# Dark-field scattering signal of a small phase defect

## The claim and its premises

**Lecturer:** A mirror with power reflectivity $R$ is lit at normal incidence with irradiance $I_0$ and wavelength $\lambda$. It carries a defect that adds the phase

$$\varphi(r)=\varphi_0\,e^{-r^2/w^2}$$

to the reflected field, where $r$ is the distance from the defect centre and $w$ is the radius at which the phase has dropped to $1/e$ of its peak. A collector accepts every direction whose angle $\theta$ to the mirror normal satisfies $s_1<\sin\theta<s_2$, with $0<s_1<s_2<1$. To lowest order in $\varphi_0$ and at small angles, it receives the power

$$P=R I_0\varphi_0^2\,\frac{\pi w^2}{2}\left[e^{-2\pi^2w^2s_1^2/\lambda^2}-e^{-2\pi^2w^2s_2^2/\lambda^2}\right].$$

**Student:** Which premises go into that?

**Lecturer:** There are five.

1. The light is a monochromatic scalar field in vacuum with time factor $e^{-i\omega t}$. A plane wave of amplitude $A$ has irradiance $|A|^2$ across its own direction of travel.
2. The illumination is a uniform plane wave, and the mean mirror surface is the plane $z=0$. Reflected light travels towards positive $z$.
3. The mirror acts as a thin phase screen. Apart from a constant phase, the reflected field at $z=0$ is $u(\mathbf r)=\sqrt{RI_0}\,e^{i\varphi(\mathbf r)}$ with real $\varphi$.
4. The defect is weak, so the scattered field is kept to first order in $\varphi_0$.
5. The collector is lossless and accepts all azimuths. The obliquity factor $\cos\theta$, which appears below, is replaced by 1.

## Separating scattered from specular light

**Lecturer:** Expand the phase factor:

$$e^{i\varphi}=1+i\varphi-\frac{\varphi^2}{2}+\dots$$

The term 1 is the field of a perfect mirror. It is a plane wave along the normal, so it has $\sin\theta=0$ and misses the collector because $s_1>0$. The first-order scattered field is

$$u_s(\mathbf r)=i\sqrt{RI_0}\,\varphi(\mathbf r).$$

**Student:** I object. The power you want is of second order in $\varphi_0$, yet you drop a second-order term from the field. And $|1+i\varphi|^2=1+\varphi^2$ exceeds 1, so your mirror creates energy.

**Lecturer:** The second-order field repairs the energy balance through its interference with the specular wave:

$$\left|1-\frac{\varphi^2}{2}+i\varphi\right|^2=1-\varphi^2+\frac{\varphi^4}{4}+\varphi^2=1+\frac{\varphi^4}{4}.$$

The excess of order $\varphi^2$ has gone. This interference removes power from the specular direction. Inside the annulus there is no specular wave for the second-order field to interfere with.

**Student:** It can still interfere with $i\varphi$ there, which would give a term of order $\varphi_0^3$.

**Lecturer:** Both $\varphi$ and $\varphi^2$ are real and depend on $r$ alone, so their two-dimensional Fourier transforms are real. The first-order amplitude is then imaginary and the second-order amplitude is real. The squared modulus of their sum has no cross term. Corrections to the collected power therefore start at order $\varphi_0^4$.

## From spatial frequency to power

**Lecturer:** Define the transform with spatial frequency $\mathbf f$ in cycles per length:

$$U(\mathbf f)=\int u_s(\mathbf r)\,e^{-2\pi i\mathbf f\cdot\mathbf r}\,d^2r,\qquad u_s(\mathbf r)=\int U(\mathbf f)\,e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f.$$

Each component with $f<1/\lambda$ continues into $z>0$ as the plane wave $e^{2\pi i\mathbf f\cdot\mathbf r+ik_zz}$. Its total wavenumber is $2\pi/\lambda$ and its transverse wavenumber is $2\pi f$, where $f=|\mathbf f|$. Hence

$$\sin\theta=\lambda f,\qquad k_z=\frac{2\pi}{\lambda}\sqrt{1-\lambda^2f^2}=\frac{2\pi}{\lambda}\cos\theta.$$

The collector selects the ring $s_1/\lambda<f<s_2/\lambda$.

**Student:** Why may I add the powers of the plane waves? They overlap at the mirror and interfere.

**Lecturer:** Write the power per area that crosses a plane of constant $z$ as

$$S_z=\frac{\lambda}{2\pi}\,\mathrm{Im}\left(u^*\frac{\partial u}{\partial z}\right).$$

For a single plane wave of amplitude $A$ this gives $|A|^2\cos\theta$, as the first premise requires for a plane tilted by $\theta$ to the wavefront. Now insert the field that the collector accepts, with $U$ set to zero outside the ring, and integrate over the plane. A pair of components $\mathbf f$ and $\mathbf f'$ contributes the factor

$$\int e^{2\pi i(\mathbf f-\mathbf f')\cdot\mathbf r}\,d^2r=\delta^2(\mathbf f-\mathbf f').$$

Interference between different directions integrates to zero, and what remains is

$$P_\theta=\int_{\rm ring}|U(\mathbf f)|^2\sqrt{1-\lambda^2f^2}\,d^2f.$$

**Student:** That square root is absent from your claim.

**Lecturer:** The fifth premise sets it to 1, which defines

$$P=\int_{\rm ring}|U(\mathbf f)|^2\,d^2f.$$

The cost of this step can be bounded. Inside the ring the root lies between its values at the two edges, so

$$\sqrt{1-s_2^2}\;P<P_\theta<\sqrt{1-s_1^2}\;P.$$

## The transform of the Gaussian

**Lecturer:** The exponential factorises into $x$ and $y$ parts. For the first, complete the square:

$$\frac{x^2}{w^2}+2\pi i f_xx=\left(\frac{x}{w}+i\pi wf_x\right)^2+\pi^2w^2f_x^2.$$

The integrand is analytic everywhere and decays at both ends of the strip between the shifted line and the real axis. The line of integration may therefore be moved back to the real axis, and

$$\int_{-\infty}^{\infty}e^{-x^2/w^2-2\pi if_xx}\,dx=\sqrt\pi\,w\,e^{-\pi^2w^2f_x^2}.$$

The $y$ integral has the same form. With $f^2=f_x^2+f_y^2$, the product gives

$$U(\mathbf f)=i\sqrt{RI_0}\,\varphi_0\,\pi w^2e^{-\pi^2w^2f^2},$$

$$|U(\mathbf f)|^2=RI_0\,\varphi_0^2\,\pi^2w^4e^{-2\pi^2w^2f^2}.$$

## The integral over the ring

**Lecturer:** The spectrum does not depend on azimuth, so $d^2f$ becomes $2\pi f\,df$. Substitute $q=f^2$, for which $2\pi f\,df=\pi\,dq$:

$$P=RI_0\varphi_0^2\pi^2w^4\int_{s_1^2/\lambda^2}^{s_2^2/\lambda^2}\pi e^{-2\pi^2w^2q}\,dq.$$

The integral equals

$$\frac{1}{2\pi w^2}\left[e^{-2\pi^2w^2s_1^2/\lambda^2}-e^{-2\pi^2w^2s_2^2/\lambda^2}\right].$$

Multiplication by $\pi^2w^4$ leaves the prefactor $\pi w^2/2$, and the claim follows.

**Student:** Can I check that prefactor without Fourier transforms?

**Lecturer:** Extend the ring formally to the whole frequency plane. The bracket becomes 1, and Parseval's theorem requires the result to equal the integral of $|u_s|^2$ over the mirror:

$$RI_0\varphi_0^2\int_0^\infty e^{-2r^2/w^2}\,2\pi r\,dr=RI_0\varphi_0^2\,\frac{\pi w^2}{2}.$$

The two agree. The bracket is thus the fraction of this total that falls into the ring.

**Student:** So for narrow defects the signal grows with the defect area, as $w^2$?

**Lecturer:** The bracket depends on $w$ too. When $2\pi^2w^2s_2^2/\lambda^2\ll1$, expand both exponentials to first order:

$$P\simeq RI_0\,(\varphi_0\pi w^2)^2\,\frac{\pi(s_2^2-s_1^2)}{\lambda^2}.$$

The signal then grows as $w^4$ at fixed $\varphi_0$. The factor $\varphi_0\pi w^2$ is the phase integrated over the defect, so in this limit a measured $P$ fixes the magnitude of that product and cannot separate height from width.

## What "weak" means at the collector

**Student:** Is a small $\varphi_0$ enough to justify first order? A wide defect sends little first-order light to large angles, so the higher orders might win there.

**Lecturer:** They can, and a sufficient condition for first order follows from the same transform. The $n$th term of the expansion contains $\varphi^n=\varphi_0^ne^{-nr^2/w^2}$, a Gaussian with $w^2$ replaced by $w^2/n$. In units of $\sqrt{RI_0}$, its transform is

$$U_n=\frac{(i\varphi_0)^n}{n!}\,\frac{\pi w^2}{n}\,e^{-\pi^2w^2f^2/n}.$$

The second-order amplitude relative to the first is therefore

$$\rho=\left|\frac{U_2}{U_1}\right|=\frac{|\varphi_0|}{4}\,e^{\pi^2w^2f^2/2}.$$

This ratio grows with angle and with width, so a small $\varphi_0$ does not by itself make it small. It also bounds the other orders: since $1-1/n\le(n-1)/2$ for $n\ge2$,

$$\left|\frac{U_n}{U_1}\right|=\frac{|\varphi_0|^{n-1}}{n\,n!}\,e^{\pi^2w^2f^2(1-1/n)}\le\frac{(4\rho)^{n-1}}{n\,n!}.$$

It is therefore sufficient that $\rho$ is small across the ring, where it is largest at the outer edge $f=s_2/\lambda$.

## A Schwarzschild collector at EUV wavelength

**Lecturer:** Take a Schwarzschild collector that accepts numerical apertures from 0.1 to 0.27 at a wavelength of 13.5 nm. In vacuum the numerical aperture is the sine of the angle, so these are $s_1$ and $s_2$. The mirror is a model multilayer with an assumed reflectivity of 0.65 and an assumed irradiance of 1 W/cm². Its defect is a Gaussian pit of assumed central depth $d=$ 0.2 nm and assumed radius $w=$ 20 nm, and every layer follows the same profile.

**Student:** How does a depth become a phase?

**Lecturer:** At normal incidence, light reflected at the centre of the pit travels an extra distance $2d$. With the stated time factor this adds

$$\varphi_0=\frac{2\pi}{\lambda}\,2d=\frac{4\pi d}{\lambda},$$

which is 0.186 rad. A bump of equal height reverses the sign of $\varphi_0$ and leaves $P$ unchanged.

The remaining steps are:

| Quantity | Value |
|---|---|
| $2\pi^2w^2s_1^2/\lambda^2$ | 0.433 |
| $2\pi^2w^2s_2^2/\lambda^2$ | 3.16 |
| Bracket, the fraction collected | 0.606 |
| $RI_0\varphi_0^2\,\pi w^2/2$ | 1.42 × 10⁻¹³ W |
| Collected power $P$ | 8.58 × 10⁻¹⁴ W |

Each photon carries the energy $hc/\lambda$, where $h$ is Planck's constant and $c$ the speed of light. The mean photon rate into the collector is

$$\dot N=\frac{P\lambda}{hc},$$

or 5830 photons per second.

How would this rate change if the pit were narrower or wider? The plot shows the first-order $\dot N$ against $w$, with the depth held at 0.2 nm and the wavelength, collector, reflectivity and irradiance unchanged. The rate peaks near $w=$ 30.6 nm and then falls, so a second, wider pit of the same depth would give the same signal as the model defect.

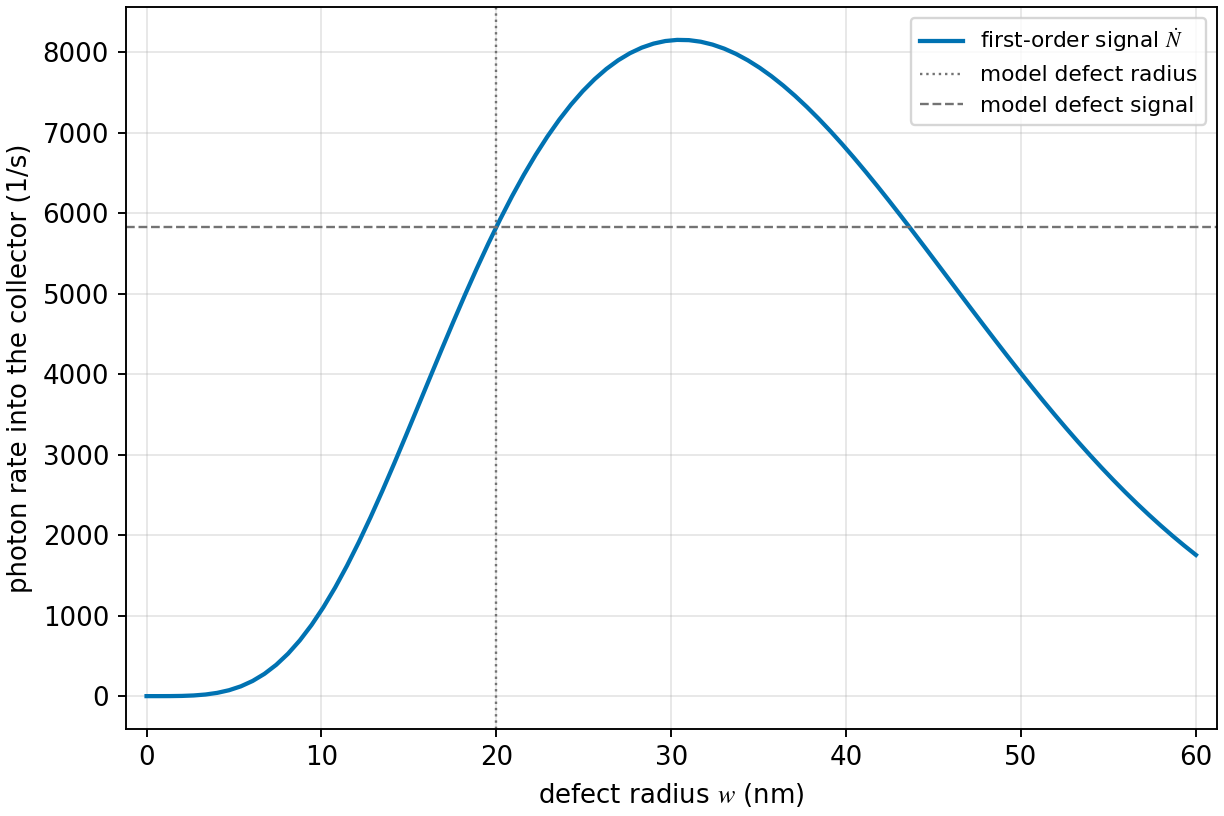

**Student:** Before I accept that, what did the two approximations cost here?

**Lecturer:** At the outer edge the second-order amplitude is 0.103 times the first-order one. Integrating the squared field over the ring with all terms through fifth order in $\varphi_0$ gives 0.9983 times $P$, a change of less than 1 %. Restoring the obliquity factor in the first-order calculation gives $P_\theta=$ 0.9855 $P$, which lies between the derived bounds 0.9629 $P$ and 0.9950 $P$. For this model defect, the small-angle, first-order signal is 8.58 × 10⁻¹⁴ W.